## Appendix: Valley splitting of a film from two basis functions

### Model and conventions

A relaxed silicon-rich SiGe nanosheet of thickness $L=$ 4 nm is modelled in the virtual-crystal approximation: the alloy is replaced by a periodic average crystal, and strain terms are zero. The film occupies $0<z<L$ with $z$ along [001]. The model keeps the two valleys whose minima lie at $+k_0$ and $-k_0$ on this axis, sets the in-plane wavevector to zero and leaves out spin. "Ground level" means the lowest level of this valley pair.

The potential inside the film is flat, so the valleys couple at the walls only. Both valleys have the mass $m$ along $z$ and share the normalised hard-wall envelope

$$F(z)=\sqrt{\frac{2}{L}}\,\sin\frac{\pi z}{L},\qquad E_1=\frac{\hbar^2\pi^2}{2mL^2}.$$

The valley label is treated as a two-valued index. The two basis functions $F|+\rangle$ and $F|-\rangle$ are therefore orthonormal.

A wall at $z_j$ adds to the matrix element $\langle +|H|-\rangle$ the amount

$$v\,e^{i(\varphi_j-2k_0z_j)}\,|F'(z_j)|^2 .$$

Here $v\ge 0$ has the dimension energy times length cubed and is the same for both walls. The phases are $\varphi_0$ at $z=0$ and $\varphi_L$ at $z=L$, and $\phi=\varphi_0-\varphi_L$. The factor $e^{-2ik_0z_j}$ is the product of the two valley phase factors at the wall.

### Closed solution

The squared slope is the same at both walls, $|F'(0)|^2=|F'(L)|^2=2\pi^2/L^3$. The sum of the two wall terms is

$$w=\frac{2\pi^2v}{L^3}\left[e^{i\varphi_0}+e^{i(\varphi_L-2k_0L)}\right]
=\frac{4\pi^2v}{L^3}\,e^{i[(\varphi_0+\varphi_L)/2-k_0L]}\cos\!\left(k_0L+\frac{\phi}{2}\right).$$

The Hamiltonian and its eigenvalues are

$$H=\begin{pmatrix}E_1&w\\ w^*&E_1\end{pmatrix},\qquad E_\pm=E_1\pm|w| .$$

With $w=|w|e^{i\theta}$ the eigenvectors are $(1,\pm e^{-i\theta})/\sqrt2$, so each level has equal weight in the two valleys. The splitting $\Delta=E_+-E_-=2|w|$ is

$$\boxed{\;\Delta=\frac{8\pi^2v}{L^3}\left|\cos\!\left(k_0L+\frac{\phi}{2}\right)\right|\;}$$

This is exact within the space of the two basis functions. The inverse cube comes from the squared slope, and the oscillation comes from the interference of the two walls. At fixed $v$ and $\phi$, the product $L^3\Delta$ has the period $\pi/k_0$ in $L$.

### A full film that fixes $v$ and $\phi$

The formula can be compared with a film in which neither $v$ nor $\phi$ is put in. A single wavefunction $\psi(z)$ obeys

$$\frac{\hbar^2}{8mk_0^2}\left(\frac{d^2}{dz^2}+k_0^2\right)^2\psi=E\psi,\qquad \psi=\psi'=0\ \text{ at both walls.}$$

A plane wave has the energy $\hbar^2(k^2-k_0^2)^2/(8mk_0^2)$. Its minima lie at $\pm k_0$, and its curvature there is $\hbar^2/m$.

For energies between zero and the barrier top at $k=0$, the four wavenumbers are $\pm(K+q)$ and $\pm(K-q)$, with $K>q>0$ and

$$K^2+q^2=k_0^2,\qquad E=\frac{\hbar^2q^2}{2m}\left(1-\frac{q^2}{k_0^2}\right).$$

About the midplane, $x=z-L/2$, even states combine $\cos(K+q)x$ with $\cos(K-q)x$, and odd states combine the corresponding sines. Setting $\psi=\psi'=0$ at $x=L/2$ gives a $2\times2$ determinant for each parity. The determinants vanish when

$$K\sin qL+q\sin KL=0\ \text{(even)},\qquad K\sin qL-q\sin KL=0\ \text{(odd)}.$$

Since $K>k_0/\sqrt2$, both conditions force $\sin(qL)/(qL)\to0$ as $k_0L\to\infty$. The lowest root of each parity then tends to $qL=\pi$. In the same limit $KL-k_0L\to0$, and to first order in $1/(k_0L)$

$$qL=\pi\pm\frac{\pi}{k_0L}\sin k_0L ,$$

with the upper sign for the even state. Inserting both roots into $E$ gives, to leading order,

$$E_{\rm even}-E_{\rm odd}=\frac{2\pi^2\hbar^2}{mk_0L^3}\sin k_0L .$$

The magnitude has the form of the boxed result, with

$$v=\frac{\hbar^2}{4mk_0},\qquad \phi=\pi .$$

### Numbers

The valley position $k_0=$ 9.8 nm$^{-1}$ and the mass $m=$ 0.9 free-electron masses are assumed parameters. The energies below therefore belong to the model. The wall strength follows as $v=$ 2.16 meV nm$^3$.

For the 4 nm sheet the two-function levels are 24.78 meV and 27.44 meV. The parity conditions, solved numerically without expansion, give 24.70 meV and 27.29 meV, with the odd state lower.

The table compares the splittings. Its second and third thicknesses exceed the first by 12 and 36 periods $\pi/k_0$, so the cosine has the same magnitude in every row.

| $L$ (nm) | Two functions, $\Delta$ (meV) | Full film, splitting (meV) | Full film / two functions |
|---|---|---|---|
| 4 | 2.66 | 2.59 | 0.976 |
| 7.85 | 0.352 | 0.349 | 0.992 |
| 15.5 | 0.0453 | 0.0452 | 0.997 |

The second column follows $L^{-3}$ exactly, because the cosine factor is fixed. The ratio in the last column moves closer to one with each step in thickness.

The zeros show the same approach in closed form. At $qL=\pi$ and $KL=p\pi$, with integer $p\ge2$, both parity conditions hold together, so an even and an odd level cross at

$$k_0L=\pi\sqrt{p^2+1}.$$

The two-function formula with $\phi=\pi$ has its zeros at $k_0L=p\pi$. For $p=12$ the crossing lies at $L=$ 3.860 nm in the full film and at 3.847 nm in the two-function model. The difference between the two values of $k_0L$ is $\pi(\sqrt{p^2+1}-p)$, which tends to zero as $p$ grows.

The signed splitting $E_{\rm even}-E_{\rm odd}$ is plotted against $L$ for films thinner than the sheet, with $k_0=$ 9.8 nm$^{-1}$ and $m=$ 0.9 free-electron masses held fixed. The two-function curve is $\Delta$ at $\phi=\pi$, given the sign of $\sin k_0L$. Both curves oscillate with an amplitude that falls as the film thickens, and each level crossing of the full film lies at a slightly larger $L$ than the corresponding zero of the two-function model.

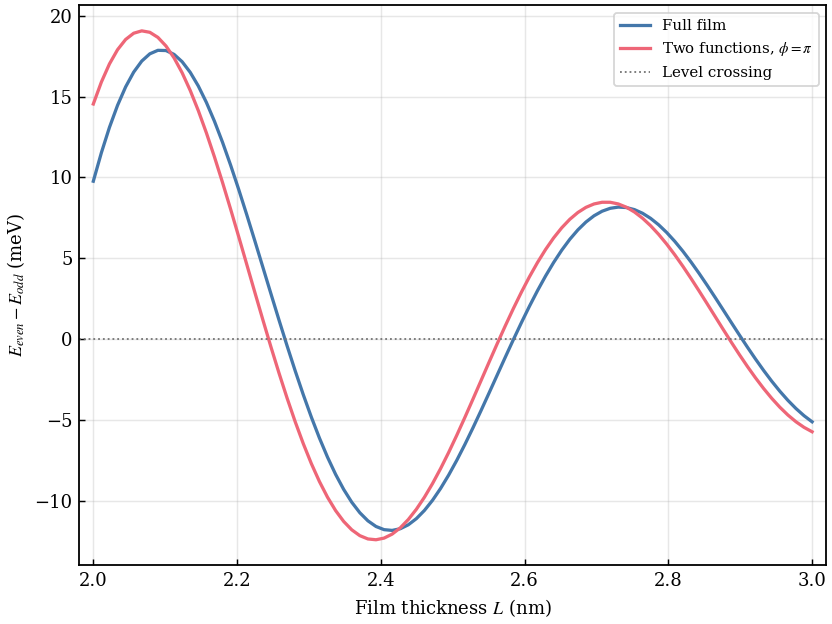

The two-function model thus gives the stated splitting exactly for any $v$ and $\phi$. The full film reproduces it to leading order in $1/(k_0L)$, with both parameters fixed by $k_0$, $m$ and the wall conditions.